Dear colleague,

A long ferroelectric wire can carry its transverse polarisation in one direction throughout, or wind it around the axis. The first state pays in depolarising field, the second in gradient energy. The problems below turn this competition into a condition on the wire radius and apply it to a model KNbO₃ nanowire used as a memory element.

**Premises and conventions.** The units are SI. The wire is an infinite cylinder of radius $R$ along $z$, with polar coordinates $(r,\theta)$ in its cross-section and vacuum outside. The switchable polarisation $\mathbf P$ lies in the cross-section, depends on $r$ and $\theta$ alone and has fixed magnitude $P_0$ outside a possible core of radius $r_c<R$. The remaining dielectric response of the wire is linear, with relative permittivity $\varepsilon_b$. The local energy density depends on $|\mathbf P|$ alone, which is what "isotropic" means here. Non-uniformity costs the energy density

$$\frac g2|\nabla\mathbf P|^2=\frac g2\sum_{i,j}(\partial_iP_j)^2 .$$

All energies are per unit length of wire. A state "wins" when it has the lower energy of the two states compared. Until Problem 7 there is no free charge on the wire.

## Problem 1: The depolarising field

Let $\mathbf P=P_0\hat{\mathbf x}$ throughout the wire. Find the electric field inside and outside.

**Solution.** The bound charge of $\mathbf P$ sits on the surface, with density $\mathbf P\cdot\hat{\mathbf r}=P_0\cos\theta$. Inside and outside, the potential obeys Laplace's equation. The solutions with this angular dependence that are finite on the axis, vanish at infinity and match at $r=R$ are

$$\phi_{\rm in}=A\,r\cos\theta,\qquad \phi_{\rm out}=A\,\frac{R^2}{r}\cos\theta .$$

With no free charge, the radial component of $\mathbf D$ is continuous. Inside, $\mathbf D=\varepsilon_0\varepsilon_b\mathbf E+\mathbf P$; outside, $\mathbf D=\varepsilon_0\mathbf E$. At $r=R$ this gives

$$-\varepsilon_0\varepsilon_bA\cos\theta+P_0\cos\theta=\varepsilon_0A\cos\theta ,$$

and therefore

$$A=\frac{P_0}{\varepsilon_0(1+\varepsilon_b)},\qquad \mathbf E_{\rm in}=-\frac{\mathbf P}{\varepsilon_0(1+\varepsilon_b)} .$$

The inner field is uniform, opposes $\mathbf P$ and does not depend on $R$.

## Problem 2: The price of uniform polarisation

Find the electrostatic energy $W_u$ of the uniform state.

**Solution.** The energy density is $\tfrac12\varepsilon_0\varepsilon_bE^2$ inside, which includes the energy stored in the linear background, and $\tfrac12\varepsilon_0E^2$ outside. Inside, $E^2=A^2$. Outside, the two field components are $AR^2\cos\theta/r^2$ and $AR^2\sin\theta/r^2$, so $E^2=A^2R^4/r^4$. Hence

$$W_u=\frac{\varepsilon_0\varepsilon_b}{2}A^2\pi R^2+\frac{\varepsilon_0}{2}A^2R^4\int_R^\infty\frac{2\pi r\,dr}{r^4}
=\frac{\varepsilon_0(1+\varepsilon_b)}{2}A^2\pi R^2 .$$

Inserting $A$ gives

$$W_u=\frac{\pi R^2P_0^2}{2\varepsilon_0(1+\varepsilon_b)} .$$

The gradient energy of this state is zero, so $W_u$ is its full cost above the local energy. It grows with the cross-sectional area.

## Problem 3: The price of the vortex

Now let $\mathbf P=P_0\hat{\boldsymbol\theta}$ for $r_c<r<R$. In the core, $\mathbf P$ is also directed along $\hat{\boldsymbol\theta}$, with a magnitude that depends on $r$ alone and falls smoothly to zero on the axis. Show that the state has no electrostatic energy, and find its gradient energy $W_v$ outside the core.

**Solution.** A field $P(r)\hat{\boldsymbol\theta}$ has divergence $r^{-1}\partial_\theta P(r)=0$, so there is no bound volume charge. Its radial component vanishes at $r=R$, so there is no bound surface charge either. Without sources, $\mathbf E=0$ everywhere: the flux is closed within the wire.

In Cartesian components $\mathbf P=P_0(-\sin\theta,\cos\theta)$ outside the core. Differentiation gives

$$|\nabla\mathbf P|^2=P_0^2(\cos^2\theta+\sin^2\theta)|\nabla\theta|^2=\frac{P_0^2}{r^2},$$

because $|\nabla\theta|=1/r$. The gradient energy is then

$$W_v=\frac g2\int_{r_c}^{R}\frac{P_0^2}{r^2}\,2\pi r\,dr=\pi gP_0^2\ln\frac{R}{r_c}.$$

It grows logarithmically with the radius. The two states also differ in what an electrode can sense: the uniform state has a transverse dipole moment, while the vortex has none, because $\hat{\boldsymbol\theta}$ integrates to zero around each circle.

## Problem 4: The condition on the radius

Neglect the core energy. For which radii does the vortex win, and when does this define a crossover radius?

**Solution.** Outside the core the local energies are equal, since $|\mathbf P|$ is the same. The condition $W_v<W_u$ reads

$$\pi gP_0^2\ln\frac R{r_c}<\frac{\pi R^2P_0^2}{2\varepsilon_0(1+\varepsilon_b)} .$$

The factor $\pi P_0^2$ cancels. For $R>r_c$ the logarithm is positive, and

$$\boxed{\;\frac{R^2}{\ln(R/r_c)}>2g\varepsilon_0(1+\varepsilon_b)\equiv\ell^2\;}$$

To solve for the radius, set $x=R/r_c$ and $\Lambda=\ell^2/r_c^2$. The condition becomes $F(x)>\Lambda$ with $F(x)=x^2/\ln x$, and

$$F'(x)=\frac{x(2\ln x-1)}{(\ln x)^2}.$$

So $F$ falls from infinity for $1<x<\sqrt e$, has its minimum $F(\sqrt e)=2e$, and rises to infinity beyond, where $e$ is the base of natural logarithms. Two cases follow.

- **$\Lambda<2e$:** the inequality holds for every $R>r_c$. There is no crossover radius.
- **$\Lambda>2e$:** the energies are equal at two radii, one on each side of $\sqrt e\,r_c$. The uniform state wins between them.

The lower of the two radii is discarded. There $R<\sqrt e\,r_c$ and $\ln(R/r_c)<\tfrac12$, so the neglected core energy, which is $\pi gP_0^2$ from the gradient of the linear core in Problem 5, exceeds $W_v$. The upper one is the crossover radius $R_\times$, and the vortex wins above it.

You can find $R_\times$ with a pocket calculator. For $\Lambda>2e$, start from $x_0=\sqrt\Lambda$ and iterate

$$x_{n+1}=\sqrt{\Lambda\ln x_n}.$$

The start lies above $\sqrt e$ and hence above the lower solution. The right-hand side increases with $x_n$; it exceeds $x_n$ between the two solutions and is smaller than $x_n$ above the upper one. The sequence is therefore monotonic and converges to $R_\times/r_c$.

## Problem 5: What the core can change

Write the core energy as $\pi gP_0^2c$ with a number $c>0$. How does it alter the condition? Find the gradient part of $c$ for a core in which $|\mathbf P|$ rises linearly from the axis.

**Solution.** Adding the core energy to $W_v$ replaces the condition by

$$x^2>\Lambda(\ln x+c).$$

Let $f(x)=x^2-\Lambda(\ln x+c)$. Then $f(1)=1-\Lambda c$ and $f'(x)=2x-\Lambda/x$. If $\Lambda<2$ and $\Lambda c<1$, then $f$ is positive at $x=1$ and rises from there, so the vortex still wins for every $R>r_c$.

If $\Lambda>2e$, then $f=-\Lambda c<0$ at the crossover found without core energy. Since $f$ tends to $+\infty$ at large $x$, the crossover moves to a larger radius.

For the linear core, $\mathbf P=(P_0/r_c)(-y,x)$ in Cartesian coordinates. Then $|\nabla\mathbf P|^2=2P_0^2/r_c^2$, and the gradient energy is

$$\frac g2\cdot\frac{2P_0^2}{r_c^2}\cdot\pi r_c^2=\pi gP_0^2 .$$

The gradient part is $c=1$. A change of local energy in the core would add to this number.

## Problem 6: The unscreened KNbO₃ model wire

Treat a KNbO₃ nanowire as isotropic in its cross-section. The assumed parameters of this model are $g=$ 10⁻¹⁰ J m³/C², $\varepsilon_b=$ 7, $r_c=$ 0.4 nm and $P_0=$ 0.3 C/m². The wire has radius 10 nm and carries no compensating charge. Which state wins, and is there a crossover radius?

**Solution.** The length in the boxed condition is

$$\ell=\sqrt{2g\varepsilon_0(1+\varepsilon_b)},$$

which gives $\ell=$ 0.119 nm and $\Lambda=$ 0.0885. This lies below $2e=$ 5.44, so the first case of Problem 4 applies: **the unscreened model wire has no crossover radius, and the vortex wins for every $R>r_c$.**

At the stated radius the energies are

- uniform: $W_u=$ 1250 eV/nm,
- vortex without core: $W_v=$ 0.568 eV/nm.

Their ratio is 2190. The conclusion survives the core energy as long as $c<1/\Lambda=$ 11.3, by Problem 5. The linear core with its gradient part alone, $c=1$, satisfies this bound.

## Problem 7: The same wire with compensated surface charge

Suppose that charge on the surface of the uniformly polarised wire cancels most of the bound charge of $\mathbf P$ and leaves the fraction $s$, with $0<s\le1$. Count no energy for placing this charge other than the field energy. Find the new condition. Then take an assumed $s=$ 0.02 and determine the crossover radius of the model wire.

**Solution.** The free surface charge is $-(1-s)P_0\cos\theta$. The jump of the radial component of $\mathbf D$ now requires

$$\varepsilon_0A-(-\varepsilon_0\varepsilon_bA+P_0)=-(1-s)P_0,\qquad\text{so}\qquad A=\frac{sP_0}{\varepsilon_0(1+\varepsilon_b)}.$$

The field is multiplied by $s$ and the energy by $s^2$. The vortex has no bound charge to compensate and keeps its energy. The vortex therefore wins when

$$\frac{R^2}{\ln(R/r_c)}>\frac{2g\varepsilon_0(1+\varepsilon_b)}{s^2},$$

which is the old condition with $\Lambda$ replaced by $\Lambda_s=\Lambda/s^2$. A crossover radius exists when $\Lambda_s>2e$, that is, when

$$s<\frac{\ell}{r_c\sqrt{2e}} .$$

For the model wire this bound is 0.128, and the assumed $s$ lies below it. With $\Lambda_s=$ 221, the iteration of Problem 4 gives the radii $r_cx_n$:

| Step $n$ | $r_cx_n$ (nm) |
|---|---|
| 0 | 5.951 |
| 1 | 9.779 |
| 2 | 10.64 |
| 3 | 10.78 |
| 4 | 10.80 |

The converged solution is

**$R_\times=$ 10.8 nm.**

It lies at 27.0 core radii. Adding the gradient energy of the linear core, $c=1$, moves it to 12.5 nm.

The plot below shows the energies of the bare uniform state, the compensated uniform state with $s=$ 0.02, and the vortex without core energy against the wire radius, with $g$, $\varepsilon_b$, $r_c$ and $P_0$ held at the values of Problem 6. The compensated uniform state starts below the vortex and rises above it at $R_\times=$ 10.8 nm. The bare uniform state lies above the vortex over the whole range shown.

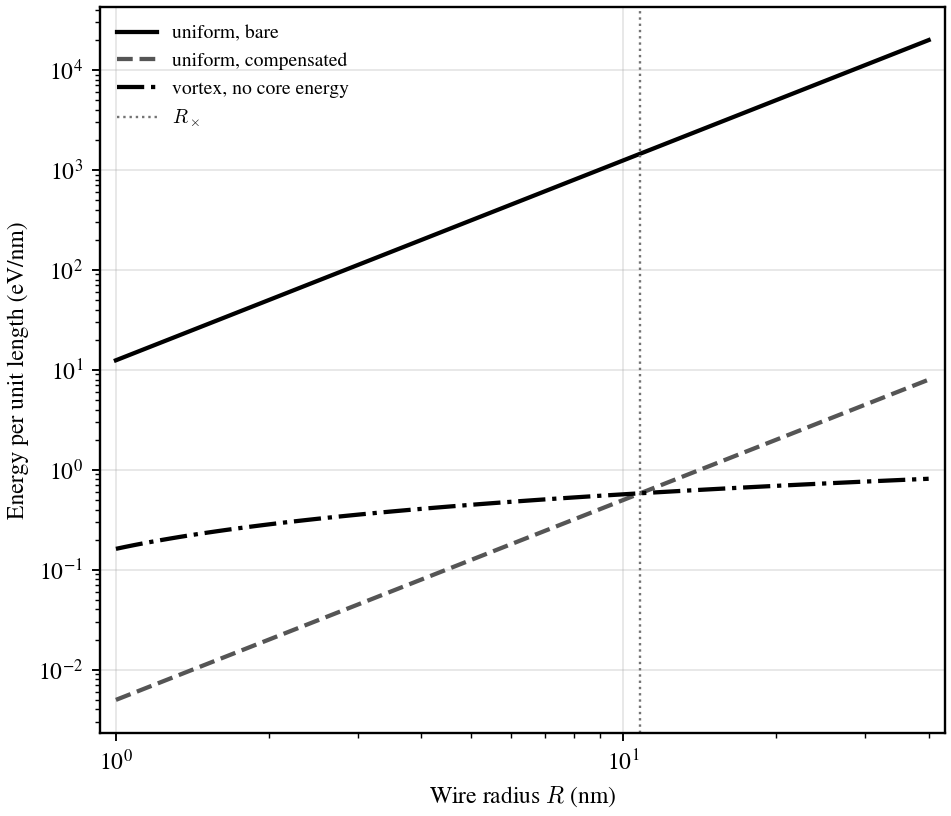

A comparison at three radii shows the change of order. The vortex energies are given without core energy.

| $R$ (nm) | Uniform, compensated (eV/nm) | Vortex (eV/nm) | Lower energy |
|---|---|---|---|
| 5 | 0.125 | 0.446 | uniform |
| 10 | 0.498 | 0.568 | uniform |
| 20 | 1.99 | 0.690 | vortex |

For the wire of radius 10 nm, compensation reverses the outcome: the bare wire prefers the vortex and the compensated wire the uniform state. For a memory element that is read through its transverse dipole moment, the lower-energy state of this model carries a signal in the second case and none in the first. To decide between them for a wire on your bench, the model asks for $R$, $r_c$, $g$, $\varepsilon_b$ and the uncompensated fraction $s$; the magnitude $P_0$ drops out when the core energy is neglected.